Notes: where does the tail line go when I change one condition?

Setting. A CdS–CdSe mixed crystal at 2 K, treated as a model: alloy disorder gives localised exciton states with depths E ≥ 0 below the exciton mobility edge. Their density per volume and energy is

g(E) = (N/E₀) exp(−E/E₀),

with assumed tail width E₀ = 5 meV and assumed total density N = 10¹⁸ cm⁻³. The thermal energy kT is 0.172 meV; I set it to zero, so no exciton hops upward.

More premises. One exciton at a time. The states are placed independently at random, and depth and position are uncorrelated. The transfer rate over a distance r is ν₀ exp(−2r/a), with assumed ν₀ = 10¹² s⁻¹ and a = 3 nm. The exciton lifetime is τ = 10⁻⁸ s, also assumed. I call a state reachable if its transfer rate times τ is at least 1, which gives the reach

R = (a/2) ln(ν₀τ) = 13.8 nm.

The mean number of reachable states is M = (4π/3)R³N = 11.0. I let the exciton end in the deepest of them and emit there, with the same emission probability for every state. The photon energy is the edge energy minus E; lattice relaxation is set to zero.

The line. The number of reachable states deeper than E is Poisson distributed with mean M exp(−E/E₀). The deepest one lies above E if that number is zero, with probability exp[−M exp(−E/E₀)]. Differentiating:

p(E) = (M/E₀) exp(−E/E₀) exp[−M exp(−E/E₀)].

The integral over E ≥ 0 is 1 − exp(−M); the missing part is the chance of finding no state at all.

With v = M exp(−E/E₀), p = (v/E₀) exp(−v). This peaks at v = 1, so for M > 1

E_p = E₀ ln M = 12.0 meV.

Half maximum means v exp(1−v) = 1/2, with roots v₁ = 0.232 and v₂ = 2.68. For M > v₂ both lie at positive depth, and the full width is

W = E₀ ln(v₂/v₁) = 2.45 E₀ = 12.2 meV.

Far on the deep side p → (M/E₀) exp(−E/E₀), an exponential low-energy wing. So the emission peak sits below the edge without any phonon Stokes shift.

Question. I change one condition and keep the other listed parameters. Which way does the peak photon energy move, how far, and what happens to the width?

Change 1: N is doubled, E₀ kept.
Reasoning: more candidates make the deepest one deeper, so the line moves down in photon energy. M enters p only through E − E₀ ln M, so the line slides without changing shape, apart from the cut at E = 0. Since ln 2 < 1, I expect less than one E₀.
Calculation: the shift is E₀ ln 2 = 3.47 meV downward. W stays at 12.2 meV.

Change 2: τ is cut to a tenth by an added loss rate, equal for all states.
Reasoning: less time, shorter reach, fewer candidates, so the line moves up. For the size I use the slope d(ln M)/d(ln τ) = 3/ln(ν₀τ). Multiplied by E₀ ln 10 it predicts 3.75 meV.
Calculation: R falls to 3/4 of its value and M to 4.66, still above v₂. The shift is 3E₀ ln(4/3) = 4.32 meV upward, with W unchanged. It exceeds the estimate because the slope grows as τ falls.

Change 3: E₀ is doubled, N kept.
Reasoning: M does not contain E₀, so the same number of candidates is spread over a doubled depth scale. Peak depth, width and the decay energy of the wing all double.
Calculation: the peak moves down by E₀ ln M = 12.0 meV, and the width becomes 24.5 meV.

Change 4: E₀ is doubled, but now I keep the density at the edge, g(0) = N/E₀, instead of N.
Reasoning: this tail also holds twice as many states. The peak must move down further than in change 3, while the width, which does not depend on M, must come out the same.
Calculation: the new peak depth is 2E₀ ln(2M). The downward shift is

2E₀ ln(2M) − E₀ ln M = E₀ ln M + 2E₀ ln 2 = 18.9 meV,

and the width is again 24.5 meV.

What I keep from this. Within the model, with the edge energy fixed and M > v₂ before and after the change, a shift at constant width points to M, and a changed width points to E₀. Changes 3 and 4 share their width and the decay energy of the wing; their peaks differ by 2E₀ ln 2 = 6.93 meV, so "a broader tail" does not fix the peak shift unless I also say which density is held.

The probability density p is plotted against the photon energy measured from the edge, −E, for the starting conditions (E₀ = 5 meV, N = 10¹⁸ cm⁻³, τ = 10⁻⁸ s) and for the four changes, with ν₀ = 10¹² s⁻¹ and a = 3 nm held fixed. Changes 1 and 2 slide the line to either side at the same height and width. Changes 3 and 4 give two lines of the same larger width and half the height, displaced from each other.

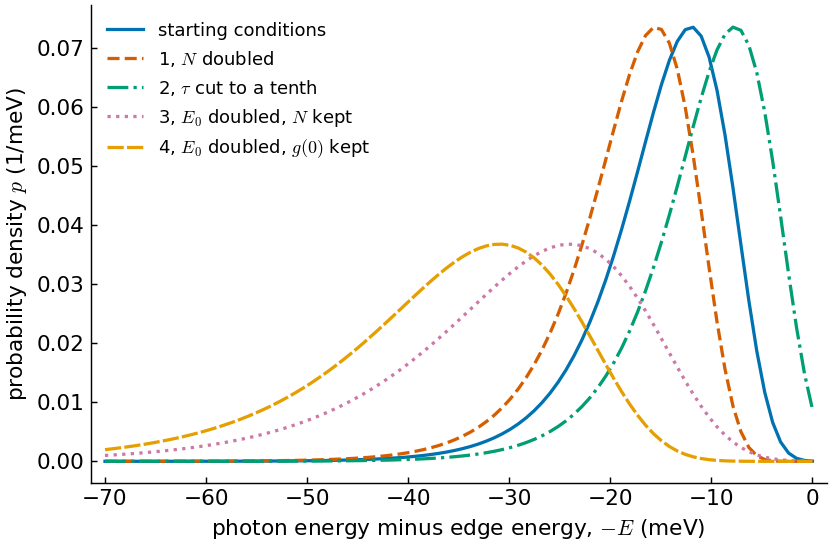

